Dear colleague,

The rate at which a deep defect captures a carrier without emitting light follows from one trace over lattice states, evaluated at one imaginary time. I derive this formula, the Wolynes rate, for you twice: by moving a contour in complex time, and by an argument that stays with real energies. I then set out what each route assumes and apply the result to a model centre in GaN.

\section*{Definitions and the result}

Let $H_0$ be the Hamiltonian of the lattice with the carrier in a band state, and $H_1$ its Hamiltonian with the carrier bound at the defect; each includes the electronic energy. The eigenstates of $H_0$ are $|m\rangle$, with energies $E_m$, and those of $H_1$ are $|f\rangle$, with energies $E_f$. The two electronic states are coupled by a real matrix element $V$ that does not depend on the lattice coordinates. Before capture the lattice is in thermal equilibrium, with $\beta=1/k_BT$ and $Z_0=\mathrm{Tr}\,e^{-\beta H_0}$. I work to second order in $V$, so the rate is given by Fermi's golden rule:
\begin{equation}\label{golden}
k=\frac{2\pi V^2}{\hbar}P(0),\qquad
P(x)=\frac{1}{Z_0}\sum_{m,f}e^{-\beta E_m}|\langle f|m\rangle|^2\,\delta(x-E_f+E_m).
\end{equation}
The line shape $P(x)$ is the normalised distribution of the energy mismatch $x=E_f-E_m$. I take the limit of a dense phonon spectrum and assume that $P$ is then a continuous function.

Writing out the following trace in the two eigenbases shows that it is the two-sided Laplace transform of $P$:
\begin{equation}\label{trace}
c(\tau)=\mathrm{Tr}\left[e^{-(\beta-\tau)H_0}e^{-\tau H_1}\right]
=Z_0\int_{-\infty}^{\infty}P(x)\,e^{-\tau x}\,dx .
\end{equation}
Here $\tau$ is an inverse energy, and $\hbar\tau$ is the imaginary time. I assume that the integral converges on an open real interval $J$ containing zero, and I put $\phi(\tau)=\ln[c(\tau)/Z_0]$, whose derivatives are those of $\ln c$. For $\tau$ in $J$ the function $P_\tau(x)=P(x)e^{-\tau x-\phi(\tau)}$ is again a normalised distribution. Differentiating under the integral gives its mean and variance:
\begin{equation}\label{moments}
\phi'(\tau)=-\langle x\rangle_\tau,\qquad
\phi''(\tau)=\langle x^2\rangle_\tau-\langle x\rangle_\tau^2>0 .
\end{equation}
Thus $\phi$ is strictly convex and has at most one stationary point $\tau^*$, which I assume to lie in $J$. The result to be derived is $k\simeq k_W$, with
\begin{equation}\label{wolynes}
k_WZ_0=\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\phi''(\tau^*)}}\;c(\tau^*),
\qquad \phi'(\tau^*)=0 .
\end{equation}
To give the sign $\simeq$ a meaning, consider a family of lattices labelled by a large number $N$. The energy released and the energy of lattice relaxation grow in proportion to $N$, while the temperature and the phonon energies stay fixed, so $N$ measures the number of phonons involved. The claim is that $k/k_W=1+O(1/N)$.

\section*{First route: stationary phase in complex time}

Insert $\delta(x)=(2\pi)^{-1}\int e^{isx}\,ds$ in Eq.~\eqref{golden}. The sums over $m$ and $f$ then form a trace, and the rate becomes an integral of a correlation function over the real time $\hbar s$:
\begin{equation}\label{time}
kZ_0=\frac{V^2}{\hbar}\int_{-\infty}^{\infty}
\mathrm{Tr}\left[e^{-\beta H_0}e^{isH_0}e^{-isH_1}\right]ds
=\frac{V^2}{\hbar}\int_{-\infty}^{\infty}c(is)\,ds .
\end{equation}
Because $|e^{-(\tau+is)x}|=e^{-\tau x}$, the integral in Eq.~\eqref{trace} converges throughout the vertical strip of the complex plane above and below $J$, and $c$ is analytic there. Assume that $c(\tau+is)$ is integrable in $s$ and tends to zero as $|s|\to\infty$, uniformly for $\tau$ between $0$ and $\tau^*$. Cauchy's theorem, applied to a rectangle whose short sides recede to infinity, then lets us move the line of integration:
\begin{equation}\label{shift}
k=\frac{V^2}{\hbar}\int_{-\infty}^{\infty}e^{\phi(\tau+is)}\,ds .
\end{equation}
Near $s=0$ the phase of the integrand is $s\,\phi'(\tau)$. The choice $\tau=\tau^*$ makes this phase stationary. Since $\tau^*$ is a minimum of $\phi$ along the real axis, it is a maximum of the modulus along the vertical line, which is the direction of steepest descent.

Now assume that $\phi=Ng$, with $g$ independent of $N$. The modulus of the integrand, divided by its value at $s=0$, is $\rho(s)^N$, where $\rho(s)=\exp[\mathrm{Re}\,g(\tau^*+is)-g(\tau^*)]$. Assume also that $\rho$ is integrable and that, outside any fixed neighbourhood of $s=0$, it stays below some number $q<1$. The region outside that neighbourhood then contributes at most $q^{N-1}\int\rho\,ds$ on this scale, which falls exponentially with $N$.

Inside the neighbourhood, with $\phi_r$ denoting the $r$th derivative at $\tau^*$,
\begin{equation}
\phi(\tau^*+is)=\phi(\tau^*)-\frac{\phi_2s^2}{2}
-\frac{i\phi_3s^3}{6}+\frac{\phi_4s^4}{24}+\dots
\end{equation}
Every $\phi_r$ is proportional to $N$. The quadratic term confines $s$ to a range of order $N^{-1/2}$, in which the cubic term is of order $N^{-1/2}$ and the quartic term of order $N^{-1}$. Keep the Gaussian in the exponent and expand the rest. Odd powers of $s$ integrate to zero, so through order $1/N$ the Gaussian is multiplied by $1+\phi_4s^4/24-\phi_3^2s^6/72$. Its integral is $\sqrt{2\pi/\phi_2}$, and its fourth and sixth moments are $3/\phi_2^2$ and $15/\phi_2^3$. Hence
\begin{equation}\label{corr}
k=\frac{V^2}{\hbar}\sqrt{\frac{2\pi}{\phi_2}}\;e^{\phi(\tau^*)}
\left[1+\eta+O(N^{-2})\right],\qquad
\eta=\frac{\phi_4}{8\phi_2^2}-\frac{5\phi_3^2}{24\phi_2^3}.
\end{equation}
Since $e^{\phi}=c/Z_0$ and $\eta$ is proportional to $1/N$, this is Eq.~\eqref{wolynes} together with its first correction.

\section*{Second route: the line shape at real energies}

This time the premise concerns $P$ itself. With $u=x/N$, assume that
\begin{equation}\label{shape}
P(x)=N^{-1/2}A(u)\,e^{-NF(u)} .
\end{equation}
The function $F$ is smooth, independent of $N$ and has $F''>0$. The amplitude $A$ is smooth and positive, and it tends, with its derivatives, to a smooth positive limit as $N$ grows. The rate needs $P$ at $x=0$, which may lie far out in a wing of the line. The plan is to choose a real weight $e^{-\tau x}$ that moves the peak to this point, and to find the height of the peak from its area and width.

The weighted line shape has the exponent $-N[F(u)+\tau u]$. By convexity this has a single maximum, at the point $u_\tau$ where $F'(u_\tau)=-\tau$. The maximum lies at $u=0$ when $\tau$ takes the value
\begin{equation}
\tau_0=-F'(0).
\end{equation}
Assume that, for $\tau$ near $\tau_0$, the wings outside any fixed neighbourhood of the maximum contribute an exponentially small fraction of the area and of the first two moments. Laplace's method for real integrals then applies. Writing $F_r$ for the $r$th derivative of $F$ at zero and $A_1=A'(0)/A(0)$, we have
\begin{equation}\label{peak}
P(x)e^{-\tau_0x}=P(0)\,e^{-NF_2u^2/2}
\left[1+A_1u-\frac{NF_3u^3}{6}+\dots\right].
\end{equation}
The Gaussian confines $u$ to a range of order $N^{-1/2}$. The two odd terms displayed are therefore of order $N^{-1/2}$, and the omitted terms begin with even ones of order $1/N$. The odd terms drop out of the area, so integration with $dx=N\,du$ gives
\begin{equation}\label{area}
e^{\phi(\tau_0)}=P(0)\sqrt{\frac{2\pi N}{F_2}}\,\left[1+O(1/N)\right].
\end{equation}
The odd terms do fix the mean. Using the Gaussian moments $\langle u^2\rangle=1/(NF_2)$ and $\langle u^4\rangle=3/(NF_2)^2$ in Eq.~\eqref{moments}, we find
\begin{equation}\label{mean}
-\phi'(\tau_0)=\bar x+O(1/N),\qquad
\bar x=\frac{A_1}{F_2}-\frac{F_3}{2F_2^2},
\end{equation}
and for the variance
\begin{equation}\label{width}
\phi''(\tau_0)=\frac{N}{F_2}\left[1+O(1/N)\right].
\end{equation}
Eliminating the unknown curvature $F_2$ between Eqs.~\eqref{area} and \eqref{width} gives
\begin{equation}\label{height}
P(0)=\frac{e^{\phi(\tau_0)}}{\sqrt{2\pi\phi''(\tau_0)}}\left[1+O(1/N)\right].
\end{equation}

It remains to replace $\tau_0$, which is defined through the line shape, by $\tau^*$, which is defined through the trace. At $\tau_0$ the slope of $\phi$ is of order one and its curvature is of order $N$. The slope therefore vanishes a short distance away, and to leading order
\begin{equation}
\tau^*-\tau_0=\frac{\bar xF_2}{N},\qquad
\phi(\tau^*)-\phi(\tau_0)=-\frac{\bar x^2F_2}{2N}.
\end{equation}
The same Laplace estimate at neighbouring $\tau$ gives $\phi''\simeq N/F''(u_\tau)$, a smooth function of $\tau$, so the curvature changes by a fraction of order $1/N$ over this distance. We may thus put $\tau^*$ for $\tau_0$ in Eq.~\eqref{height} without changing the order of the error. Multiplication by $2\pi V^2/\hbar$ gives Eq.~\eqref{wolynes} a second time.

This route also tells you what $\tau^*$ means. Let $\Delta$ be the energy released in capture, the difference between the minima of the two potential surfaces. Lowering $H_1$ by a constant $d\Delta$ turns $P(x)$ into $P(x+d\Delta)$. At fixed $V$, therefore,
\begin{equation}\label{slope}
\frac{\partial\ln k}{\partial\Delta}=\frac{P'(0)}{P(0)}=\tau^*+O(1/N).
\end{equation}
To leading order, the stationary imaginary time divided by $\hbar$ is the logarithmic slope of the rate against the depth of the level.

\section*{What each route assumes}

Both routes assume the golden rule, a thermal initial state, a constant $V$, a continuous line shape and a stationary point inside $J$. Neither uses harmonic vibrations, and neither requires $0\le\tau^*\le\beta$. Within that interval, H\"older's inequality applied to the double sum over $m$ and $f$ gives $c(\tau)\le Z_0^{1-\tau/\beta}Z_1^{\tau/\beta}$, with $Z_1=\mathrm{Tr}\,e^{-\beta H_1}$, so finite partition functions guarantee a finite trace. Outside it, one of the two exponentials in the trace grows with energy, and convergence must be checked for the lattice in question.

The first route inverts the transform in Eq.~\eqref{trace}, and its premises concern $c$ in the complex plane. The correlation function must decay at long real times, its logarithm must be proportional to $N$, and its modulus must not return to the height it has at $s=0$. No form is presupposed for $P$. The route supplies the correction $\eta$, which you can compute from the same trace.

The second route evaluates the transform in the forward direction, and its premises concern $P$ on the real axis. The line shape must have the smooth form of Eq.~\eqref{shape}, with a convex $F$ and with wings that the weighted peak dominates. It needs no analytic continuation and makes no statement about real times. It supplies the interpretation in Eq.~\eqref{slope}.

A single undamped oscillator with the same frequency $\omega$ in both states violates both sets of premises. Its $P$ is a row of sharp lines spaced by $\hbar\omega$, which excludes Eq.~\eqref{shape}. For the same reason $|c(\tau+is)|$ is periodic in $s$, with period $2\pi/\hbar\omega$, which excludes the decay needed for Eq.~\eqref{shift}.

\section*{Displaced oscillators}

Take now the spin-boson model, in which capture shifts the equilibrium positions of harmonic modes and leaves their energies $\epsilon_j=\hbar\omega_j$ unchanged. With boson operators $b_j$ and Huang--Rhys factors $S_j$,
\begin{equation}
H_0=\sum_j\epsilon_jb_j^\dagger b_j,\qquad
H_1=H_0+\lambda-\Delta+W,
\end{equation}
where $W=-\sum_j\epsilon_j\sqrt{S_j}\,(b_j+b_j^\dagger)$ and $\lambda=\sum_jS_j\epsilon_j$ is the reorganisation energy. The ratio $c/Z_0$ is the thermal average of $e^{\tau H_0}e^{-\tau H_1}$, which is an ordered exponential of $H_1-H_0$. Since $W$ is linear in the boson operators, Wick's theorem ends the cumulant expansion at second order:
\begin{equation}
\phi=\tau(\Delta-\lambda)+\sum_jS_j\epsilon_j^2\int_0^\tau\! d\tau_1\int_0^{\tau_1}\! d\tau_2
\left[(n_j+1)e^{-\epsilon_j(\tau_1-\tau_2)}+n_je^{\epsilon_j(\tau_1-\tau_2)}\right],
\end{equation}
with $n_j=1/(e^{\beta\epsilon_j}-1)$. The integrals produce a term $\tau\lambda$, which cancels the one in front, and leave
\begin{equation}\label{poisson}
\phi=\tau\Delta+\sum_jS_j\left[(n_j+1)(e^{-\tau\epsilon_j}-1)+n_j(e^{\tau\epsilon_j}-1)\right].
\end{equation}
Inserting $n_j$ turns this into
\begin{equation}\label{boson}
\phi=\tau\Delta-\sum_jS_j\,
\frac{\cosh(\beta\epsilon_j/2)-\cosh[(\beta/2-\tau)\epsilon_j]}{\sinh(\beta\epsilon_j/2)}.
\end{equation}
For a bounded phonon spectrum and finite $\lambda$, this is finite at every real $\tau$. The stationary condition is
\begin{equation}\label{saddle}
\Delta=\sum_jS_j\epsilon_j\,
\frac{\sinh[(\beta/2-\tau^*)\epsilon_j]}{\sinh(\beta\epsilon_j/2)}.
\end{equation}
Its right side falls monotonically from $+\infty$ to $-\infty$ as $\tau^*$ increases, so there is one solution for each $\Delta$. Three consequences follow.

\emph{Symmetric case.} For $\Delta=0$ the solution is $\tau^*=\beta/2$. The identity $(\cosh y-1)/\sinh y=\tanh(y/2)$ then gives
\begin{equation}
k_W=\frac{V^2}{\hbar}
\left[\frac{2\pi}{\sum_jS_j\epsilon_j^2/\sinh(\beta\epsilon_j/2)}\right]^{1/2}
\exp\left[-\sum_jS_j\tanh\frac{\beta\hbar\omega_j}{4}\right].
\end{equation}

\emph{Classical limit.} Let all $\beta\epsilon_j\to0$ at fixed $\lambda$. Equation~\eqref{boson} becomes $\phi=\tau\Delta-\lambda\tau(\beta-\tau)/\beta$, so $\tau^*=\beta(\lambda-\Delta)/2\lambda$ and $\phi''=2\lambda/\beta$. Equation~\eqref{wolynes} reduces to the Marcus rate,
\begin{equation}\label{marcus}
k_M=\frac{V^2}{\hbar}\sqrt{\frac{\pi\beta}{\lambda}}\;e^{-\beta E_b},\qquad
E_b=\frac{(\lambda-\Delta)^2}{4\lambda}.
\end{equation}
Here $\phi$ is quadratic and $P$ is Gaussian, so both sets of premises hold and $\eta$ vanishes.

\emph{Inverted regime.} At any temperature, Eq.~\eqref{boson} gives $\phi'(0)=\Delta-\lambda$ and $\phi'(\beta)=\Delta+\lambda$. Since $\phi'$ increases, $\tau^*$ lies between $0$ and $\beta$ when $|\Delta|<\lambda$. It is negative in the inverted regime $\Delta>\lambda$, and it exceeds $\beta$ for the reverse, uphill process with $\Delta<-\lambda$. By Eq.~\eqref{slope}, a negative $\tau^*$ means that a deeper level captures more slowly.

\section*{A model centre in GaN}

Let the defect couple to one mode of energy $\epsilon$, factor $S$ and occupation $n$, and to soft modes treated in the classical limit, with reorganisation energy $\lambda_s$. Then $\lambda=S\epsilon+\lambda_s$, and the soft modes add $-\lambda_s\tau(\beta-\tau)/\beta$ to the one-mode form of Eq.~\eqref{boson}. With $\sigma^2=2\lambda_s/\beta$,
\begin{equation}
\ln\frac{|c(\tau+is)|}{c(\tau)}=-\frac{\sigma^2s^2}{2}
-S(1-\cos s\epsilon)\frac{\cosh[(\beta/2-\tau)\epsilon]}{\sinh(\beta\epsilon/2)}
\le-\frac{\sigma^2s^2}{2}.
\end{equation}
This bound gives the required decay, and multiplying $\Delta$, $S$ and $\lambda_s$ by $N$ multiplies $\phi$ by $N$. The model therefore meets the premises of the first route.

Its golden-rule rate can also be summed directly. By Eq.~\eqref{poisson}, $e^\phi$ is the transform of a Gaussian of variance $\sigma^2$ convolved with two Poisson distributions: one of emitted phonons, with mean $S(n+1)$, and one of absorbed phonons, with mean $Sn$. Collecting the terms with net emission $\ell$ gives the series of the modified Bessel function $I_\ell$, and
\begin{equation}\label{sum}
P(0)=\sum_{\ell=-\infty}^{\infty}e^{-S(2n+1)+\ell\beta\epsilon/2}\,
I_\ell\!\left(2S\sqrt{n(n+1)}\right)
\frac{e^{-(\Delta-\lambda_s-\ell\epsilon)^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}} .
\end{equation}

For GaN I use two compiled values, the band gap of 3.44 eV at room temperature (Wing 2021) and the Debye temperature $\Theta_D=600$ K (Ioffe Institute). I assume a mode energy $\epsilon=k_B\Theta_D$, which is 51.7 meV, and a carrier starting at the band edge. The other assumed parameters are $\Delta=1.5$ eV, which is 0.44 of the gap, $S=10$, $\lambda_s=0.1$ eV, and $V=1$ meV for a band state normalised in a volume $\Omega=1000$ nm$^3$. All are held independent of temperature, and the numbers below are those of this model. One carrier in $\Omega$ is a density $1/\Omega$, so the capture coefficient is $C=k_W\Omega$.

The reorganisation energy is $\lambda=0.617$ eV, smaller than $\Delta$, so the centre is in the inverted regime. In the table, $k$ comes from Eqs.~\eqref{golden} and \eqref{sum}, $k_W$ from Eq.~\eqref{wolynes} and $k_M$ from Eq.~\eqref{marcus}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\tau^*/\beta$ & $C$ ($10^{-12}$ cm$^3$/s) & $k/k_W-1$ (\%) & $\eta$ (\%) & $\log_{10}(k_M/k_W)$\\
\hline
100 & $-0.162$ & $1.00$ & $-0.282$ & $-0.281$ & $-11.35$\\
300 & $-0.409$ & $6.00$ & $-0.164$ & $-0.161$ & $-1.76$\\
600 & $-0.575$ & $69.7$ & $0.020$ & $0.022$ & $-0.32$\\
\hline
\end{tabular}
\end{center}

At all three temperatures $\tau^*$ is negative, and the Wolynes rate lies within half a percent of the full sum. Including $\eta$ leaves less than one part in ten thousand. At 300 K the logarithmic slope of the sum with respect to $\Delta$ is $-16.1$ eV$^{-1}$, to be compared through Eq.~\eqref{slope} with $\tau^*=-15.8$ eV$^{-1}$.

The Marcus rate is smaller than $k_W$ in each row, and the ratio falls on cooling. If you drew an Arrhenius line through the model's capture coefficients at 300 K and 600 K, you would obtain an activation energy of 0.127 eV. That is less than half of the classical barrier $E_b=0.316$ eV of the same potential surfaces, so for this centre the Arrhenius slope would lead you to underestimate the energy at which the surfaces cross.

How far can such an Arrhenius line be trusted? The figure shows it against $\beta$, together with $k_W\Omega$, $k_M\Omega$ and the full sum at 300 K and 600 K, for $\Delta=1.5$ eV, $S=10$ and the other parameters as above. The Wolynes curve approaches the steeper Marcus curve at high temperature but flattens on cooling, so the line, extended to lower temperatures, falls increasingly short of the capture coefficient.

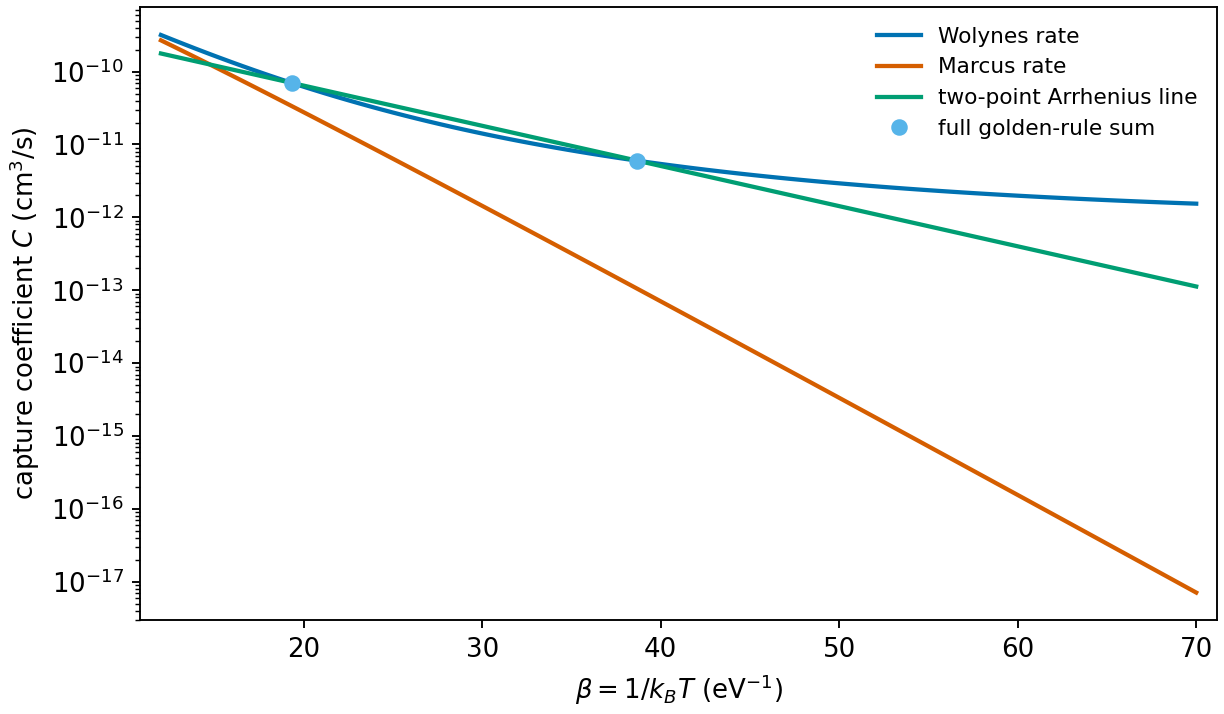

With best regards